# The eigenvalue converges before the eigenvector

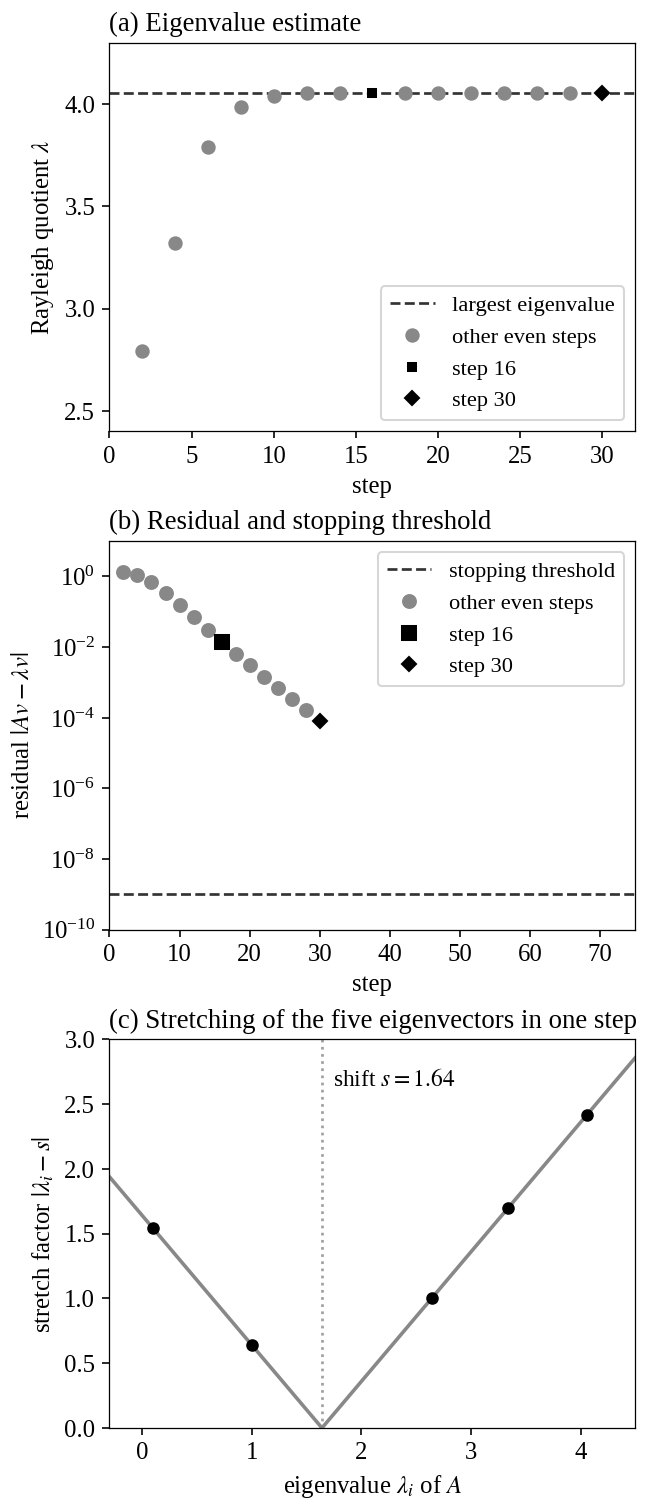

Power iteration finds the largest eigenvalue of a matrix by repeated multiplication. Here $A$ is a symmetric $5\times5$ model matrix. Each step applies $A-sI$, with a fixed shift $s$, to a unit vector $v$ and normalises the result. The Rayleigh quotient $\lambda=v^{T}Av$ then estimates the eigenvalue.

Compare the square and the diamond in panels (a) and (b). In (a) they lie at the same height, on the dashed line. In (b) more than two decades separate them. Between these steps the vector improved greatly, and so did $\lambda$, but on a scale that panel (a) cannot resolve. The error of $\lambda$ can still be estimated from the other two panels.

## An error read from a residual

Let $c_i$ be the component of $v$ along a lower eigenvector, and $g_i=\lambda_{\max}-\lambda_i$ the distance of its eigenvalue from the largest one. Since $v$ has unit length, the error of the Rayleigh quotient is

$$\lambda_{\max}-\lambda=\sum_i c_i^2\,g_i .$$

Close to convergence, the residual $r=|Av-\lambda v|$ obeys

$$r^2\approx\sum_i c_i^2\,g_i^2 .$$

Each term of the second sum carries one more factor $g_i$, and no $g_i$ is smaller than the gap $g$ between the two largest eigenvalues. Hence, to this approximation,

$$\lambda_{\max}-\lambda\;\lesssim\;\frac{r^2}{g}.$$

The gap is the horizontal distance between the two rightmost points in (c), about 0.7.

Try the square first. Its residual is about $1.4\times10^{-2}$, so the error should be at most about $2.8\times10^{-4}$, less than a thousandth of the spacing between labelled ticks in (a). The computed error at this step is $1.8\times10^{-4}$. It lies below the estimate because part of the remaining contamination belongs to eigenvectors further down the spectrum, for which $g_i$ is larger than $g$.

Now read the height of the diamond in (b), square it and divide by 0.7. You should find an error bound a little under $10^{-8}$. The eigenvalue is already known to about eight decimal places, although the residual is still far above the stopping threshold.

## What the remaining steps would buy

The run was ended at step 30 without reaching that threshold. Panel (c) tells how much further it had to go. One step multiplies each eigenvector component by its stretch factor, up to a sign, so the slowest contamination to disappear belongs to the second-highest point. Relative to the wanted component, it shrinks by the ratio of the two greatest heights, about 0.70 per step.

The residual follows this ratio and therefore needs about 6.5 steps per decade. From the diamond down to the dashed line in (b) is just under five decades, or some 32 further steps. The iteration would stop near step 62.

The eigenvalue error follows the *square* of the ratio, $0.70^2\approx0.49$. It halves at every step and loses a decade in little more than three. If the goal were an eigenvalue accurate to $10^{-9}$, the run could end at about step 33.

The other thirty or so steps serve the eigenvector. Its angular error is at most about $r/g$, linear in the residual, and at the diamond this is still of order $10^{-4}$. At the threshold it would be of order $10^{-9}$, while the formal bound on the eigenvalue error would be near $10^{-18}$, well below the spacing of double-precision numbers around 4. A stopping threshold should therefore be chosen according to which result is wanted: for the eigenvalue alone, a residual of about $\sqrt{g\,\varepsilon}$ is enough to reach an accuracy $\varepsilon$.